Lifetime of an old pattern in an analogue flash array with soft-bounded weights

1. Premises and conventions

I take N identical flash cells used as analogue weights. The weight of cell i is its normalised conductance

w_i = (G_i − G_min)/(G_max − G_min),

so w_i lies between 0 and 1. The model has these premises.

(a) Patterns arrive one after another. Each pattern gives every cell one bit, s = +1 or s = −1, with probability 1/2 each. All bits are independent, between cells and between patterns.

(b) Each pattern updates every cell once. For s = +1 the weight goes from w to w + a(1 − w). For s = −1 it goes from w to w − a w. The update fraction a is the same for all cells, and 0 < a < 1.

(c) Between updates the weights stay constant, and reading adds no noise and changes no weight.

(d) The array has been updated for so long that the statistics of its weights are stationary. Step 3 shows what this requires.

I follow one chosen pattern with bits ξ_i = ±1. The time t counts the updates made after the chosen pattern was written, so t = 0 is the moment directly after its own update. I use the abbreviations

q = 1 − a,  λ = −ln(1 − a),  u_i = w_i − 1/2.

Here q lies between 0 and 1, λ is positive, and q^t = exp(−λt).

2. The update as a linear recursion

The upward step is w → w + a(1 − w) = q w + a. The downward step is w → w − a w = q w. Both are contained in

w → q w + a(1 + s)/2.

The new weight is a weighted mean of the old weight and one of the bounds, 1 or 0. It therefore stays between 0 and 1 without clipping. This is the soft bound: a step towards a bound is proportional to the remaining distance.

I subtract 1/2 on both sides and insert w = u + 1/2:

u → q u + q/2 + a/2 − 1/2 + a s/2.

Since q + a = 1, the three constants cancel, and

u → q u + a s/2.  (A)

Each update multiplies everything stored before by q and adds a new contribution of size a/2 with the sign of the new bit.

3. Stationary mean and variance

I average (A) over the new bit, which has mean zero and is independent of the old weight. The mean of u is multiplied by q at each update. After n updates it has the factor q^n and tends to zero, so the stationary mean of w is 1/2.

For the second moment I square (A):

u² → q² u² + q a s u + a² s²/4.

The middle term averages to zero because s is independent of u and has mean zero. In the last term s² = 1. With M_n for the mean of u² after n updates,

M_(n+1) = q² M_n + a²/4.

The fixed point V of this recursion obeys V(1 − q²) = a²/4. Since 1 − q² = (1 − q)(1 + q) = a(2 − a),

V = a/[4(2 − a)].  (B)

Subtracting the fixed-point equation from the recursion gives M_n − V = q^(2n)(M_0 − V). The initial state is thus forgotten with the factor q^n in the mean and q^(2n) in the second moment. Premise (d) means that q^n has become so small that I can set it to zero, which requires a number of earlier updates much larger than 1/λ.

Unrolling (A) into the distant past gives the same result in another form:

u = (a/2) Σ_(k≥0) q^k s_k,  (C)

where s_k is the bit written k updates before the latest one. The terms are independent, so their variances add: (a²/4) Σ_(k≥0) q^(2k) = (a²/4)/(1 − q²) = V.

4. The readout and its signal

To ask whether the array holds a pattern with bits η_i, I form the correlation

R(η) = Σ_i η_i u_i.

In the array this is a sum of cell currents taken with the signs η_i, each measured against a reference cell at w = 1/2. The read voltage and the conductance window multiply R by a common factor, which cancels in every ratio below.

For the chosen pattern, η_i = ξ_i. In (C) its bit is the term with k = t, so

ξ_i u_i(t) = (a/2) q^t + ξ_i × (terms from all other patterns).

I used ξ_i² = 1. The remaining terms have mean zero, because the other bits are independent of ξ_i and have mean zero. Summing over the N cells, I get the mean readout of the chosen pattern:

S(t) = N (a/2) q^t.  (D)

5. The noise

As noise I take the standard deviation of the readout for a pattern η that was never written. Its bits are independent of the weights and of each other. The mean of R(η) is zero. Its square is

R(η)² = Σ_i Σ_j η_i η_j u_i u_j.

For i ≠ j the mean of η_i η_j is zero, and for i = j the product is 1. What remains is the sum of the means of u_i², which is N V. Hence

σ = √(N V) = √{N a/[4(2 − a)]}.  (E)

The readout of the chosen pattern fluctuates as well. Its fluctuation comes from all terms of (C) except the one with k = t. The cells are independent, so its variance is

N [V − (a²/4) q^(2t)],

which is smaller than N V. The σ in (E) is therefore the larger of the two spreads, and measuring the signal against it does not flatter the memory.

6. Signal-to-noise amplitude

I divide (D) by (E):

ρ(t) = S(t)/σ = N (a/2) q^t × 2 √[(2 − a)/(N a)].

The factors 1/2 and 2 cancel, and N a/√(N a) = √(N a). This leaves

ρ(t) = √[N a(2 − a)] (1 − a)^t.  (F)

No approximation in a has been made so far.

For small a I write a(2 − a) = 2a(1 − a/2) and expand the decay rate:

λ = a + a²/2 + a³/3 + …

The difference λ − a is positive and at most (a²/2)(1 + a + a² + …) = a²/[2(1 − a)]. The ratio of (F) to the simpler form √(2Na) exp(−at) is

√(1 − a/2) exp[−(λ − a)t],

and it tends to 1 when both a and a²t tend to zero. Under these two conditions

ρ(t) ≈ √(2Na) exp(−at).  (G)

The two roles of a are now separate. A larger a makes the fresh trace stronger, as √a, and makes it fade faster, at the rate a.

7. Lifetime

I call the pattern alive as long as ρ(t) ≥ 1, that is, as long as its mean readout is at least one noise standard deviation. Since 0 < q < 1, ρ falls steadily with t, so there is one crossing at most. A crossing at t ≥ 0 requires N a(2 − a) ≥ 1. If this fails, even the fresh pattern lies below the criterion.

Setting (F) equal to 1 and taking the logarithm gives

(1/2) ln[N a(2 − a)] = λ t,

and therefore

t* = ln[N a(2 − a)]/(2λ).  (H)

The updates are counted in whole numbers, so the last update at which the pattern is alive is the integer part of t*.

The same step applied to (G) gives the small-a lifetime

T(a) = ln(2Na)/(2a).  (I)

To compare the two, I write

t*/T = (a/λ) × [1 + ln(1 − a/2)/ln(2Na)].

As a → 0, a/λ tends to 1 and ln(1 − a/2) tends to 0. The ratio then tends to 1, provided 2Na stays above some fixed number larger than 1. For times up to T, the product a²t in the condition for (G) is at most a ln(2Na)/2, so (G) holds over the whole life of the pattern if a ln(2Na) is small.

At fixed a the lifetime depends on N through a logarithm. Doubling the number of cells adds ln 2/(2λ) updates to t*, whatever N was before.

8. The best update fraction

I differentiate (I) with respect to a at fixed N:

dT/da = [1 − ln(2Na)]/(2a²).

The derivative is positive for 2Na < e and negative for 2Na > e. The maximum therefore lies at

a_opt = e/(2N),

and with ln(2N a_opt) = 1 its height is

T_max = 1/(2 a_opt) = N/e.  (J)

This maximum was found with the small-a form, so I check that (H) cannot exceed it at some larger a. Three inequalities are enough.

First, λ is the integral of 1/(1 − x) from x = 0 to x = a. The integrand is at least 1, so λ ≥ a.

Second, a(2 − a) < 2a.

Third, ln y ≤ y/e for every y > 0. The function y/e − ln y has the derivative 1/e − 1/y, which is negative below y = e and positive above it, so its smallest value is the one at y = e, which is 1 − 1 = 0.

For N a(2 − a) ≥ 1 the logarithm in (H) is not negative, and the inequalities combine to

t* ≤ ln[N a(2 − a)]/(2a) < ln(2Na)/(2a) ≤ (2Na/e)/(2a) = N/e.

So t* < N/e for every a between 0 and 1, not just for small a.

The bound is also approached. For N ≥ 2 I insert a = e/(2N) into (H):

t*/N = [1 + ln(1 − e/(4N))]/(2Nλ).

As N grows, a tends to zero, λ/a tends to 1, and 2Nλ tends to 2Na = e. The numerator tends to 1. Hence t*/N tends to 1/e.

How does the lifetime change when the update fraction misses a_opt? The plot shows t* from (H) against a for a fixed number of cells, N = 1000000, with both axes logarithmic. The curve comes up to the bound N/e near a_opt, drops steeply towards smaller a, and falls more gradually, but over several decades, towards larger a.

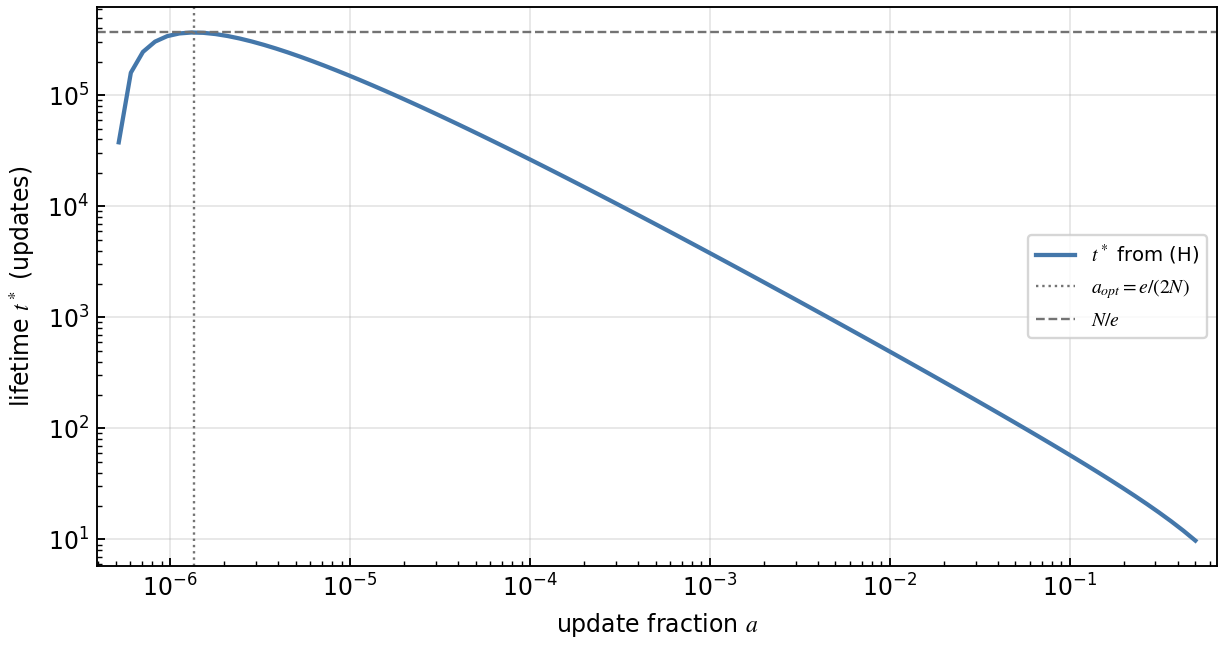

The price of this long life is a weak trace. At a_opt the fresh amplitude from (G) is √(2N a_opt) = √e, whatever the number of cells. The pattern begins its life close to the criterion and spends all of it between √e and 1.

9. A stricter criterion

If I demand ρ(t) ≥ θ with some θ > 0, then θ² divides the argument of the logarithm in (H) and (I). The small-a lifetime becomes

T_θ(a) = ln(2Na/θ²)/(2a).

This is (I) with N replaced by N/θ². The maximum is therefore N/(eθ²), at a = eθ²/(2N), as long as this a is small. Demanding twice the amplitude costs a factor of 4 in the greatest lifetime. At a fixed a it costs ln 4/(2a) updates, provided the fresh pattern still meets the stricter criterion.

10. Numerical illustration

I take a model array with N = 1000000 cells and a = 0.01, and the criterion ρ ≥ 1.

The fresh signal (D) is S(0) = 5000, in units of the normalised weight. The noise (E) is σ = 35.44 in the same units. Their ratio is ρ(0) = 141.1, while the small-a form √(2Na) gives 141.4.

The lifetime from (H) is t* = 492.4 updates, so the pattern is last alive after 492 further updates. The small-a formula (I) gives 495.2 updates, which is 0.55 % more.

For the same number of cells, the greatest lifetime (J) is N/e = 3.68 × 10⁵ updates, at a_opt = 1.36 × 10⁻⁶. That is 743 times the small-a lifetime at a = 0.01. In exchange, the fresh amplitude drops from 141 to 1.65.